# Relaxation modes of a wafer with a finite segregation layer

**Premises and signs.** Cobalt diffuses in one dimension through a silicon wafer, $0<x<W$, with constant diffusivity $D$. The front, $x=0$, is sealed. At $x=W$ lies a well-mixed, phosphorus-diffused layer of thickness $d$, with its outer face sealed. Local equilibrium fixes its concentration at $C_L(t)=k\,C(W,t)$, with constant $k>0$. Flux counts as positive toward the layer: $J=-D\,\partial C/\partial x$. No cobalt precipitates.

**Why $kd$ is a length.** The layer holds $d\,C_L=kd\,C(W,t)$ atoms per area. It therefore stores as much as a slab of wafer of thickness $kd$ at concentration $C(W,t)$. The ratio $\beta=kd/W$ compares the two capacities.

**Numbers for the model.** The anneal runs at 900 °C with $W=$ 0.7 mm and $d=$ 1000 nm. The values $k=$ 2000 and $D=$ 10⁻⁵ cm²/s are assumed, so the times below belong to this model. They give $\beta=$ 2.86.

## Wrong attempt

**This attempt is wrong.** The sealed front selects the mode

$$C=A\cos(qx)\,e^{-Dq^2t}.$$

The layer's gain is set equal to the flux, written as

$$kd\,\frac{\partial C}{\partial t}=D\,\frac{\partial C}{\partial x}\quad\text{at }x=W\qquad\text{(wrong)}.$$

Inserting the mode gives $-kd\,Dq^2\cos(qW)=-Dq\sin(qW)$, hence

$$\tan(qW)=+kd\,q\qquad\text{(wrong)}.$$

The smallest positive root lies in the first quadrant, at $qW=$ 1.31. The slowest time constant, $1/(Dq^2)$, comes out as 286 s. This is the wrong answer.

## The symptom

**Count the atoms.** Both outer faces are sealed, so the total per area,

$$M=\int_0^W C\,dx+kd\,C(W,t),$$

has to stay constant. For the cosine mode,

$$M=A\,e^{-Dq^2t}\left[\frac{\sin(qW)}{q}+kd\cos(qW)\right].$$

The wrong condition turns the bracket into $2kd\cos(qW)$, which is positive in the first quadrant. The cobalt total would decay, although no atom can leave.

**What the count demands.** A decaying mode must have $M=0$. Its cosine must therefore change sign inside the wafer, which requires $qW>\pi/2$. The negative part is no negative concentration: a mode is a deviation from equilibrium, and the constant equilibrium profile is added to it.

## The faulty line

The fault is the layer balance. The layer gains $J(W,t)$, and $J$ contains a minus sign:

$$kd\,\frac{\partial C}{\partial t}=-D\,\frac{\partial C}{\partial x}\quad\text{at }x=W.$$

If $C$ falls toward the layer, the right side is positive and the layer fills.

## Mended derivation

**Why every rate is real and non-negative.** Put $C=\varphi(x)e^{-\lambda t}$. Then $D\varphi''=-\lambda\varphi$, $\varphi'(0)=0$ and $D\varphi'(W)=\lambda kd\,\varphi(W)$. Multiplying the first equation by $\varphi^*$ and integrating by parts gives

$$\lambda\left[\int_0^W|\varphi|^2dx+kd\,|\varphi(W)|^2\right]=D\int_0^W|\varphi'|^2dx .$$

The bracket is positive, so $\lambda\ge0$. If $\lambda=0$, then $\varphi'=0$ and the mode is constant.

**The transient modes.** For $\lambda>0$ set $\lambda=Dq^2$ with $q>0$. The sealed front leaves $\varphi=\cos(qx)$, and the layer balance becomes

$$-kd\,Dq^2\cos(qW)=Dq\sin(qW),$$

$$\boxed{\tan(qW)=-kd\,q}$$

The bracket in $M$ now vanishes, as the count demands.

**Which quadrant.** Let $z=qW$, so that $\tan z+\beta z=0$. Where $\tan z\ge0$ and $z>0$, the left side is positive and there is no root. On each interval $(n-\tfrac12)\pi<z<n\pi$, $n=1,2,\dots$, it rises steadily from $-\infty$ to a positive value, so there is one root $z_n$. The slowest transient has $\pi/2<z_1<\pi$. As $\beta\to\infty$, $z_1\to\pi/2$, the value for a perfect sink; as $\beta\to0$, $z_1\to\pi$, the value for a sealed back.

**Where the metal ends up.** The spectral theorem for this self-adjoint problem, with point weight $kd$ at $x=W$, makes the modes complete. The transients carry no net cobalt and die out, so the zero mode carries all of $M$:

$$C_\infty=\frac{M}{W+kd}.$$

The wafer keeps the share $1/(1+\beta)$, here 25.9 %.

## Size of the error

| | Wrong | Mended |
|---|---:|---:|
| $qW$ | 1.31 | 1.77 |
| Slowest time constant (s) | 286 | 157 |
| Time to shrink that mode to 1 % (s) | 1320 | 723 |

The slip lengthens the predicted time by a factor of 1.82. It also puts the time constant above the perfect-sink value $4W^2/(\pi^2D)=$ 199 s, whereas $z_1>\pi/2$ requires it to lie below.

The mended slowest time constant is compared with the wrong one as the layer thickness $d$ varies, with $W=$ 0.7 mm, $k=$ 2000 and $D=$ 10⁻⁵ cm²/s held fixed. As the layer thickens, the mended value rises toward the perfect-sink value from below, while the wrong one falls toward it from above.

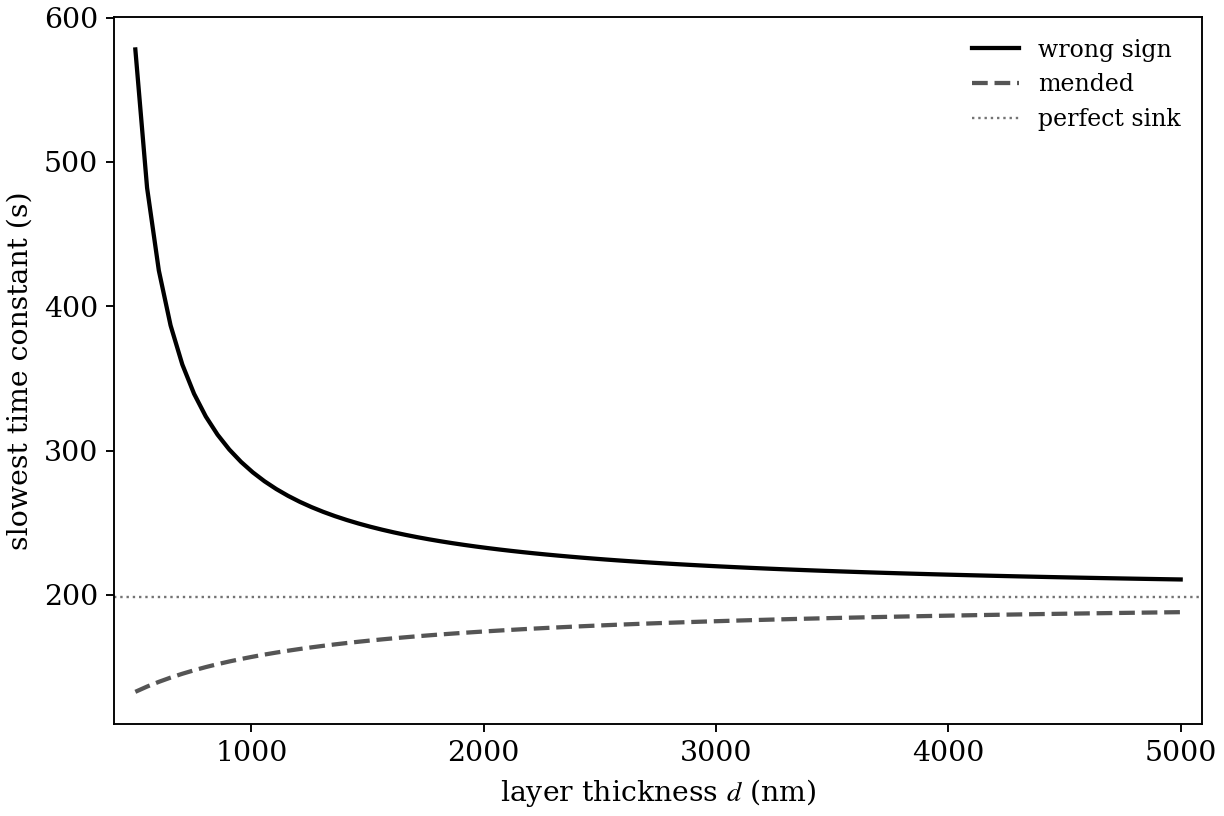

